\section*{Solution key: displacement slope for hard-sphere cascades}

\textbf{Problem.} A silicon recoil of energy $T=200\,\mathrm{eV}$ starts a cascade in silicon. Find the mean number $\nu$ of atoms set in motion, the primary included, and its slope at large $T$.

\textbf{Premises and conventions.} The masses are equal and the collisions are those of hard spheres, so the transferred energy is uniformly distributed between zero and the projectile's energy. There is no electronic loss. Energies are measured in units of the displacement energy $E_d$: the projectile has $x=T/E_d$ and transfers $\epsilon$. If $\epsilon<1$, the struck atom stays on its site and its energy becomes heat. If $\epsilon>1$, it leaves, at a cost of one unit, and both atoms continue. An atom with $0<x<1$ displaces nothing, so $\nu=1$ there. The model assumes $E_d=20\,\mathrm{eV}$, hence $x=10$ for the recoil.

\textbf{Tools.} Write $N(s)=\int_0^\infty e^{-sx}\nu(x)\,dx$ for $\operatorname{Re}s>0$. The exponential integral $E_1(s)=\int_s^\infty e^{-t}\,dt/t$ obeys
\begin{equation}
E_1(s)=-\gamma-\ln s+\int_0^s\frac{1-e^{-t}}{t}\,dt ,
\label{eq:e1}
\end{equation}
where $\gamma$ is Euler's constant and the last integral is an entire function of $s$. Suppose that $N$ continues to the left half-plane with a pole at $s=0$ and no other singularity, and that $N-1/s=O(|s|^{-2})$ at large $|\operatorname{Im}s|$ in each vertical strip of finite width. Moving the inversion contour to $\operatorname{Re}s=-c$, with $c>0$, then gives
\begin{equation}
\nu(x)=\operatorname*{Res}_{s=0}\,e^{sx}N(s)+O(e^{-cx}).
\label{eq:inv}
\end{equation}

\subsection*{1. Attempt (wrong)}

``A displacement costs $E_d$, so each partner leaves the collision with one unit less. The struck atom has $\epsilon-1$ and the projectile $x-\epsilon-1$. A projectile whose energy is used up still counts as one atom, so I set $\nu=1$ for negative arguments too. For $x>1$, averaging over $\epsilon$ gives
\begin{equation}
x\,\nu(x)=\int_0^1\nu(x-\epsilon)\,d\epsilon
+\int_1^x\bigl[\nu(\epsilon-1)+\nu(x-\epsilon-1)\bigr]d\epsilon .
\label{eq:wrong}
\end{equation}
The first two contributions combine to $\int_0^x\nu(y)\,dy$, and the third is $\int_{-1}^{x-2}\nu(y)\,dy$. Differentiation yields
\begin{equation}
x\,\nu'(x)=\nu(x-2),\qquad x>1 .
\label{eq:wrongdelay}
\end{equation}
With $\nu(0^+)=1$, the transform $M=sN$ satisfies
\begin{equation}
-M'(s)=\frac{e^{-s}-e^{-2s}}{s}+\frac{e^{-2s}}{s}\,M(s),
\qquad M(\infty)=1 .
\end{equation}
The integrating factor $e^{-E_1(2s)}$ leads to
\begin{equation}
M(s)=1+e^{E_1(2s)}\int_s^\infty\frac{e^{-t-E_1(2t)}}{t}\,dt .
\end{equation}
By \eqref{eq:e1}, $e^{E_1(2s)}$ behaves as $e^{-\gamma}/(2s)$ for $s\to0$, and the integrand is entire. Thus $N$ has a double pole at $s=0$, and by \eqref{eq:inv} $\nu$ tends to a linear function $B(x+b)$. Its slope is
\begin{equation}
B=\frac{e^{-\gamma}}{2}\int_0^\infty\frac{e^{-t-E_1(2t)}}{t}\,dt=0.4166,
\end{equation}
and substitution into \eqref{eq:wrongdelay} gives $b=2$. The answer is $\nu\to B(x+2)$, or $5.00$ atoms for the recoil.''

\subsection*{2. The symptom}

Let the recoil transfer $190\,\mathrm{eV}$ in its first collision. The attempt then leaves the projectile with
\begin{equation}
T-\epsilon E_d-E_d=-10\,\mathrm{eV},
\end{equation}
a negative kinetic energy. The same fault shows in the energy sum after any displacement:
\begin{equation}
(\epsilon-1)+(x-\epsilon-1)=x-2 .
\end{equation}
Two units have gone, although one atom left one site. Setting $\nu=1$ for negative arguments hid the contradiction.

\subsection*{3. The faulty line}

The fault is the term $\nu(x-\epsilon-1)$ in \eqref{eq:wrong}. The transferred energy $\epsilon$ already contains the unit spent on freeing the struck atom. The projectile has lost $\epsilon$ and keeps $x-\epsilon$, whether or not the struck atom leaves.

\subsection*{4. Mended derivation}

The projectile contributes $\nu(x-\epsilon)$ for every transfer, and the struck atom contributes $\nu(\epsilon-1)$ when $\epsilon>1$. For $x>1$,
\begin{equation}
x\,\nu(x)=\int_0^x\nu(x-\epsilon)\,d\epsilon+\int_1^x\nu(\epsilon-1)\,d\epsilon
=\int_0^x\nu(y)\,dy+\int_0^{x-1}\nu(y)\,dy .
\label{eq:right}
\end{equation}
Differentiation gives $\nu(x)+x\nu'(x)=\nu(x)+\nu(x-1)$, so
\begin{equation}
x\,\nu'(x)=\nu(x-1),\quad x>1;\qquad \nu(x)=1,\quad 0<x<1 .
\label{eq:delay}
\end{equation}
Equation \eqref{eq:right} makes $\nu$ continuous at $x=1$. On $1<x<2$ the solution is therefore $\nu=1+\ln x$. Equation \eqref{eq:wrongdelay} gives the same function there, so a check confined to that interval does not reveal the slip.

Since $\nu'=0$ below $x=1$, the transform of \eqref{eq:delay} is
\begin{equation}
-\frac{d}{ds}(sN)=e^{-s}N .
\end{equation}
In terms of $M=sN$ this reads $M'/M=-e^{-s}/s=E_1'(s)$. The condition $M(\infty)=\nu(0^+)=1$ fixes the constant:
\begin{equation}
N(s)=\frac{e^{E_1(s)}}{s}
=\frac{e^{-\gamma}}{s^2}\exp\!\left(\int_0^s\frac{1-e^{-t}}{t}\,dt\right).
\end{equation}
The second form shows a double pole at $s=0$ and no other singularity. At large $|\operatorname{Im}s|$ in a vertical strip, $E_1(s)=O(1/|s|)$, so $N-1/s=O(|s|^{-2})$ and \eqref{eq:inv} applies. Near the origin the exponential is $1+s+O(s^2)$, hence
\begin{equation}
\operatorname*{Res}_{s=0}\,e^{sx}N(s)
=e^{-\gamma}\,\operatorname*{Res}_{s=0}\frac{(1+s)(1+sx)}{s^2}
=e^{-\gamma}(x+1).
\end{equation}
The result is
\begin{equation}
\boxed{\;\nu(x)\to e^{-\gamma}(x+1),\qquad
\frac{d\nu}{dx}\to e^{-\gamma}=0.5615\;}
\end{equation}
In energy units the slope is $d\nu/dT\to e^{-\gamma}/E_d$.

\subsection*{5. Size of the error for the recoil}

Both asymptotic forms are evaluated at $x=10$, with the assumed $E_d$:

\begin{center}
\begin{tabular}{lcc}
 & slope $d\nu/dx$ & atoms in motion \\ \hline
Mended: $e^{-\gamma}(x+1)$ & $0.5615$ & $6.18$ \\
Wrong: $B(x+2)$ & $0.4166$ & $5.00$
\end{tabular}
\end{center}

The slip removes $1.18$ atoms from the count, which makes it too low by $19.1$ per cent. The slope is too low by $25.8$ per cent. The larger offset in $B(x+2)$ offsets part of the slope error at this energy. As $x\to\infty$ the relative error of the count tends to that of the slope.

The slope $d\nu/dx$ is plotted against $x=T/E_d$ for the full solutions of \eqref{eq:delay} and \eqref{eq:wrongdelay}, without the asymptotic approximation. The two curves coincide up to $x=2$, where the mended slope turns upward while the wrong one keeps falling until $x=3$. At the right edge both are already close to their limits, $0.561$ for the mended equation and $0.417$ for the wrong one.

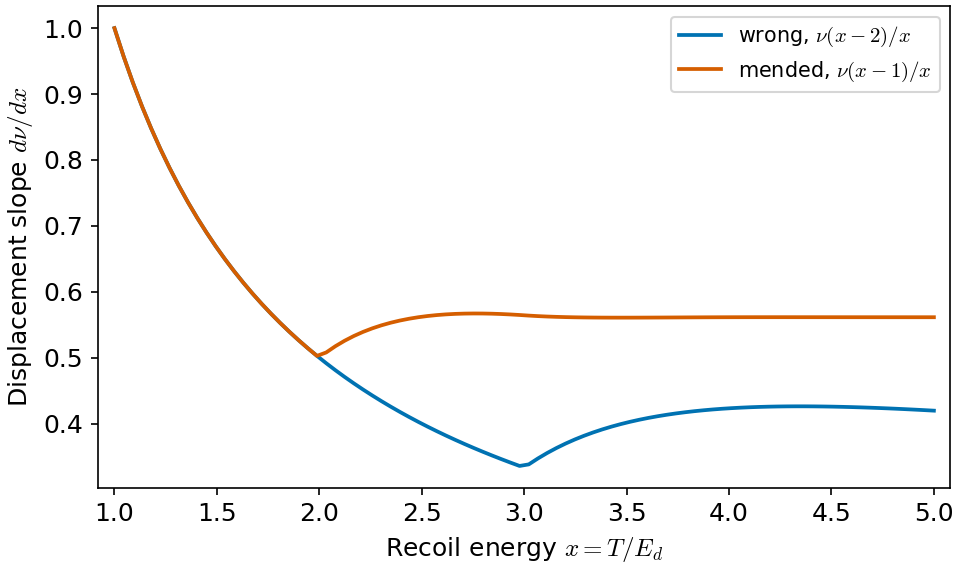

